\section*{The $N$-photon ionisation rate}

\textbf{Lecturer.} Take one electron in a central potential with tail $-1/r$, in atomic units, and a classical field of amplitude $F$ polarised along $z$:
\begin{equation}
H(t)=H_0+zF\cos\omega t .
\end{equation}
The initial state $i$ is a non-degenerate s ground state, and the continuum starts at energy zero. Let $N$ satisfy $E_i+(N-1)\omega<0<E_i+N\omega$, and let no bound state lie at $E_i+k\omega$ for $0<k<N$. The claim is
\begin{equation}
w=2\pi\left(\frac F2\right)^{2N}|M_N|^2\rho(E),\qquad E=E_i+N\omega, \label{rate}
\end{equation}
\begin{equation}
M_N=\sum_{j_1\dots j_{N-1}}\frac{z_{fj_{N-1}}\cdots z_{j_2j_1}z_{j_1i}}{\prod_{k=1}^{N-1}(E_i+k\omega-E_{j_k})} . \label{M}
\end{equation}
The sums include the continuum. If several final channels $l$ are open, $|M_N|^2\rho$ means the sum over them. With final states normalised as $\langle E l|E'l'\rangle=\delta(E-E')\delta_{ll'}$, each channel has $\rho=1$.

\textbf{Student.} Fermi's golden rule is a first-order statement. Why may I put an $N$th-order element into it?

\textbf{Lecturer.} You may not do so by decree. The rate has to come out of the amplitudes.

\subsection*{Route 1: amplitudes in time}

\textbf{Lecturer.} Switch the field on as $e^{\eta t}$ with $\eta>0$, and expand the state in eigenstates of $H_0$ with amplitudes $c_n(t)e^{-iE_nt}$. The absorbing half of the cosine, $\tfrac12e^{-i\omega t}$, gives
\begin{equation}
i\dot c_n^{(k+1)}=\frac F2\sum_m z_{nm}\,e^{i(E_n-E_m-\omega)t+\eta t}\,c_m^{(k)},\qquad c_m^{(0)}=\delta_{mi}. \label{step}
\end{equation}
Suppose that after $k$ absorptions the time dependence is $e^{i(E_m-E_i-k\omega)t+k\eta t}$. The next integral, from $-\infty$ to $t$, then has the exponent $i(E_n-E_i-(k+1)\omega)t+(k+1)\eta t$, and it supplies the factor
\begin{equation}
\frac{1}{E_i+(k+1)\omega-E_n+i(k+1)\eta}.
\end{equation}
The assumed form holds at $k=0$, so it holds at every $k$ by induction. Each absorption brings one dipole element and one denominator.

\textbf{Student.} That makes $N$ denominators. Your $M_N$ has $N-1$.

\textbf{Lecturer.} The last one belongs to the final state, and it becomes energy conservation. With $\Delta=E_i+N\omega-E_f$,
\begin{equation}
|c_f^{(N)}|^2=\left(\frac F2\right)^{2N}|M_N|^2\,\frac{e^{2N\eta t}}{\Delta^2+N^2\eta^2}.
\end{equation}
Differentiate in time and let $\eta\to0$ at fixed $t$:
\begin{equation}
\frac{d}{dt}|c_f^{(N)}|^2\to\left(\frac F2\right)^{2N}|M_N|^2\lim_{\eta\to0}\frac{2N\eta}{\Delta^2+N^2\eta^2}
=2\pi\left(\frac F2\right)^{2N}|M_N|^2\,\delta(\Delta),
\end{equation}
because the Lorentzian has area $2\pi$ for every $\eta$. The $N-1$ inner denominators stay away from zero, so their $i\eta$ terms drop out. Integrating over final energies with $\rho(E_f)\,dE_f$ gives \eqref{rate}.

\textbf{Student.} You threw away the emitting half of the cosine. A path could absorb, emit and absorb again.

\textbf{Lecturer.} Such a path of $N$ steps has a net gain of at most $N-2$ photons. Its energy-conserving denominator vanishes at $E_i+m\omega$ with $m\le N-2$, which is below threshold, so it puts no delta function in the continuum. To reach $E_i+N\omega$ with an emission on the way takes at least $N+2$ steps, which is a higher power of $F$.

\subsection*{Route 2: outgoing flux}

\textbf{Student.} I still distrust the density of states and the delta function. Can you get the rate without either?

\textbf{Lecturer.} Yes. Count the electrons that leave through a large sphere. In a strictly periodic field write
\begin{equation}
\psi=e^{-i\mathcal Et}\sum_n\chi_n(\mathbf r)\,e^{-in\omega t},\qquad
(\mathcal E+n\omega-H_0)\chi_n=\frac F2\,z\,(\chi_{n-1}+\chi_{n+1}).
\end{equation}
Start from $\chi_0=|i\rangle$ and $\mathcal E=E_i$. Then $\chi_n$ begins at order $F^{|n|}$, and to lowest order
\begin{equation}
(E_i+n\omega-H_0)\chi_n=\frac F2\,z\chi_{n-1},\qquad 1\le n\le N. \label{chain}
\end{equation}
For $n<N$ the energy on the left is negative and belongs to no bound state that $z\chi_{n-1}$ contains, so there is one decaying solution. For $n=N$ the energy is positive, and we take the outgoing solution.

\textbf{Student.} How does its amplitude at infinity know about $M_N$?

\textbf{Lecturer.} Through a Wronskian. Write $\chi_N=\sum_l r^{-1}g_l(r)Y_{l0}$, and let $s_l$ be $r$ times the $Y_{l0}$ component of $\tfrac F2z\chi_{N-1}$. With the radial Hamiltonian $h_l=-\tfrac12\partial_r^2+l(l+1)/2r^2+v(r)$, the last member of \eqref{chain} reads $(E-h_l)g_l=s_l$. The regular real solution $u_l$ obeys $(E-h_l)u_l=0$. With $k=\sqrt{2E}$, the two behave at large $r$ as
\begin{equation}
u_l\to\sqrt{\frac{2}{\pi k}}\sin\theta_l,\qquad g_l\to B_le^{i\theta_l},\qquad \theta_l'\to k,
\end{equation}
where the prefactor of $u_l$ is the energy normalisation. Multiply the first equation by $u_l$, the second by $g_l$, subtract and integrate over $r$:
\begin{equation}
\int_0^\infty u_ls_l\,dr=\frac12\left[u_lg_l'-g_lu_l'\right]_{r\to\infty}=-\sqrt{\frac{k}{2\pi}}\,B_l .
\end{equation}
The lower limit gives nothing, since both functions vanish there as $r^{l+1}$ or faster. Hence
\begin{equation}
B_l=-\sqrt{\frac{2\pi}{k}}\int_0^\infty u_ls_l\,dr,\qquad
w=\sum_lk|B_l|^2=2\pi\sum_l\left|\int_0^\infty u_ls_l\,dr\right|^2 . \label{flux}
\end{equation}

\textbf{Student.} That is a flux. Why is it the rate, and where are the denominators?

\textbf{Lecturer.} The norm inside the sphere is $1+O(F^2)$, so flux divided by norm equals the flux at order $F^{2N}$. The other harmonics add nothing at that order: those with $n<N$ decay exponentially, and those with $n>N$ carry more powers of $F$. The loss gives $\mathcal E$ an imaginary part $-w/2$, which is of order $F^{2N}$ and leaves the leading term of \eqref{chain} alone. For the denominators, solve \eqref{chain} for $n<N$ by expansion in eigenstates of $H_0$. Each solution divides by $E_i+n\omega-E_j$, so $\int u_ls_l\,dr=(F/2)^NM_N^{(l)}$, and \eqref{flux} is \eqref{rate} with $\rho=1$ per channel.

\subsection*{What each route assumes}

\textbf{Student.} So did you assume the same thing twice?

\textbf{Lecturer.} The shared premises are the dipole coupling $zF\cos\omega t$, a complete set of eigenstates of $H_0$, lowest order in $F$, and no intermediate resonance.

Route 1 also assumes a slow switch-on, an initial amplitude that stays near one, and $|M_N|^2\rho$ continuous in energy at $E$, so that the delta function may act. It uses no asymptotic wave.

Route 2 also assumes a strictly periodic field, an outgoing boundary condition, and the central potential with its tail, which fixes $\theta_l'\to k$. It uses no time limit and no count of final states.

\subsection*{From rate to yield}

\textbf{Student.} The claim I was given is a power law in photon flux, and you have a field.

\textbf{Lecturer.} The cycle-averaged intensity is $I=cF^2/8\pi$ in atomic units, and the flux is $\Phi=I/\omega$. With $\alpha=1/c$ this gives $(F/2)^2=2\pi\alpha\omega\Phi$, hence
\begin{equation}
w=\sigma_N\Phi^N,\qquad \sigma_N=2\pi(2\pi\alpha\omega)^N|M_N|^2\rho(E). \label{sigma}
\end{equation}
Now let the intensity follow $I_0e^{-4\ln2\,t^2/\tau^2}$, with $\tau$ the full width at half maximum, and let the rate follow the instantaneous intensity. The survival probability $p$ obeys $\dot p=-wp$, so the ionised fraction is
\begin{equation}
P=1-e^{-\sigma_N\Phi_0^Nt_N},\qquad t_N=\int_{-\infty}^{\infty}e^{-4N\ln2\,t^2/\tau^2}dt=\tau\sqrt{\frac{\pi}{4N\ln2}} .\label{pulse}
\end{equation}
The effective time falls as $1/\sqrt N$.

\textbf{Student.} Once $P$ reaches one, the yield should stop growing.

\textbf{Lecturer.} At one point, yes. A focus has a boundary that moves outwards. For a Gaussian beam of waist $w_0$ and Rayleigh length $z_R$, the volume where the peak intensity exceeds $I$ is
\begin{equation}
V=\pi w_0^2z_R\left[\frac{2\beta^3}{9}+\frac{4\beta}{3}-\frac43\arctan\beta\right],\qquad \beta=\sqrt{\frac{I_0}{I}-1}. \label{vol}
\end{equation}
It follows by integrating $\pi r^2=\tfrac12\pi w_0^2(1+\zeta^2)\ln[(1+\beta^2)/(1+\zeta^2)]$ along the axis, with $\zeta=z/z_R$ from $-\beta$ to $\beta$.

Define $I_s$ by $\sigma_N\Phi_s^Nt_N=1$, so that $P=1-e^{-(I/I_s)^N}$. For a uniform density $n_0$ the yield is $Y=n_0\int V\,dP$. As $I_0/I_s\to\infty$, the cubic term gives $V\to\tfrac{2\pi}{9}w_0^2z_R(I_0/I)^{3/2}$. With $u=(I/I_s)^N$,
\begin{equation}
Y\to\frac{2\pi}{9}n_0w_0^2z_R\left(\frac{I_0}{I_s}\right)^{3/2}\int_0^\infty u^{-3/(2N)}e^{-u}du
=\frac{2\pi}{9}n_0w_0^2z_R\,\Gamma\!\left(1-\frac{3}{2N}\right)\left(\frac{I_0}{I_s}\right)^{3/2}.
\end{equation}
The integral converges for $N\ge2$. The limit may be taken under it because $\beta-\arctan\beta\le\beta^3/3$ bounds $V$ by a multiple of $(I_0/I)^{3/2}$. This is the limit of the rate model \eqref{pulse}.

\subsection*{Hydrogen at 150 nm}

\textbf{Student.} Put numbers in. Infinite sums over states do not impress me.

\textbf{Lecturer.} Take isolated hydrogen atoms in a process plasma, with fixed nuclei. The photon energy is 0.3038 hartree. It lies below the 1s--2p gap of $3/8$, and two photons exceed the binding energy $1/2$, so $N=2$. Set $\kappa=\sqrt{1-2\omega}$ and $k=\sqrt{4\omega-1}$. The sum over p states is the decaying solution of
\begin{equation}
\left(-\frac{\kappa^2}{2}-h_1\right)g=2r^2e^{-r},
\end{equation}
and that solution has a closed form:
\begin{equation}
g=\frac{2r^2}{\omega}\left[e^{-r}-2\int_\kappa^1q(p)e^{-pr}dp\right],\quad
q=\frac{(p-\kappa)^{1-1/\kappa}(p+\kappa)^{1+1/\kappa}}{(1-\kappa)^{2-1/\kappa}(1+\kappa)^{2+1/\kappa}} .
\end{equation}

\textbf{Student.} Prove it.

\textbf{Lecturer.} The operator turns $r^2e^{-pr}$ into $r[(1-2p)-\tfrac12(p^2-\kappa^2)\partial_p]e^{-pr}$. Since $[(p^2-\kappa^2)q]'=(4p-2)q$, integration by parts leaves the endpoint term $-\tfrac12re^{-r}$; the endpoint $\kappa$ gives zero because $\kappa>1/2$. The bare $r^2e^{-r}$ gives $-re^{-r}+\omega r^2e^{-r}$. In the bracket the terms in $re^{-r}$ cancel, and the source remains.

For the final waves, define $K_l(p)=\int_0^\infty r^lu_le^{-pr}dr$. Integrating the radial equation against $r^{l+1}e^{-pr}$ gives $K_l'/K_l=2[1-(l+1)p]/(p^2+k^2)$. With the energy-normalised Coulomb wave near $r=0$ as the constant,
\begin{equation}
K_l=\frac{2^{l+1}\prod_{s=1}^{l}\sqrt{1+s^2k^2}}{\sqrt{1-e^{-2\pi/k}}}\;\frac{e^{-(2/k)\arctan(k/p)}}{(p^2+k^2)^{l+1}} .
\end{equation}
The integrals $J_l=\int_0^\infty r^3u_le^{-pr}dr$ are $J_0=-K_0'''$ and $J_2=-K_2'$, so
\begin{equation}
M_2^{(l)}=\frac{2a_l}{\omega}\left[J_l(1)-2\int_\kappa^1q(p)J_l(p)\,dp\right],\qquad a_0=\frac13,\quad a_2=\frac{2}{3\sqrt5},
\end{equation}
where $a_l$ collects the two angular integrals of $\cos\vartheta$.

The s channel gives 1.32 and the d channel −21.9, in atomic units. By \eqref{sigma}, $\sigma_2$ is 1.11 × 10⁻⁵⁰ cm$^4$\,s. At 10¹² W/cm$^2$ the rate is 6.33 × 10⁹ s$^{-1}$. A pulse with $\tau$ of 50 fs acts for 37.6 fs and ionises a fraction 2.38 × 10⁻⁴ at the centre of the focus. In this model $I_s$ is 6.48 × 10¹³ W/cm$^2$. For peak intensities far below $I_s$ the yield grows as $I_0^2$, and for $I_0/I_s\to\infty$ it grows as $I_0^{3/2}$.

How does the yield pass from one power law to the other? The figure shows the logarithmic slopes $d\ln Y/d\ln I_0$ for the whole Gaussian focus and $d\ln P/d\ln I_0$ at its centre, for $N=2$ with pulse length, beam shape and gas density held fixed. Both start near 2, but around $I_s$ they part: the slope at the centre falls to zero, while that of the yield dips slightly below $3/2$ and then approaches it from below.

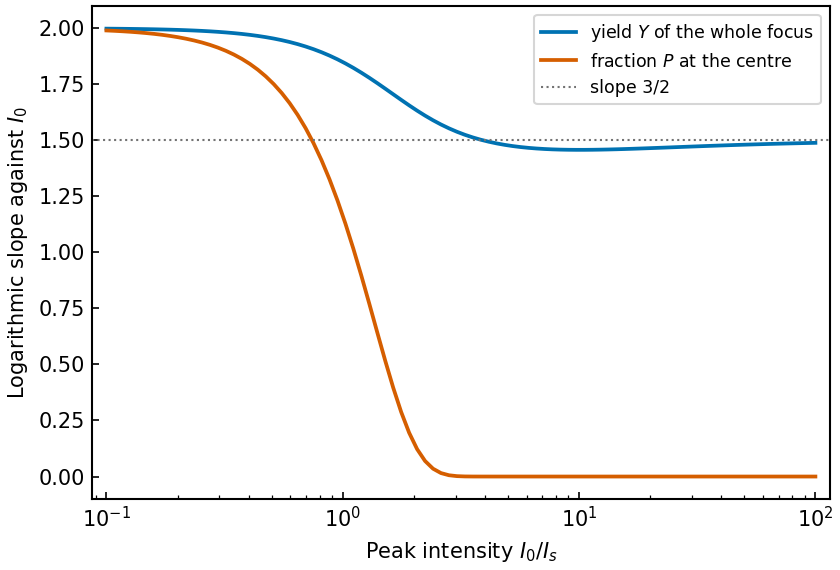

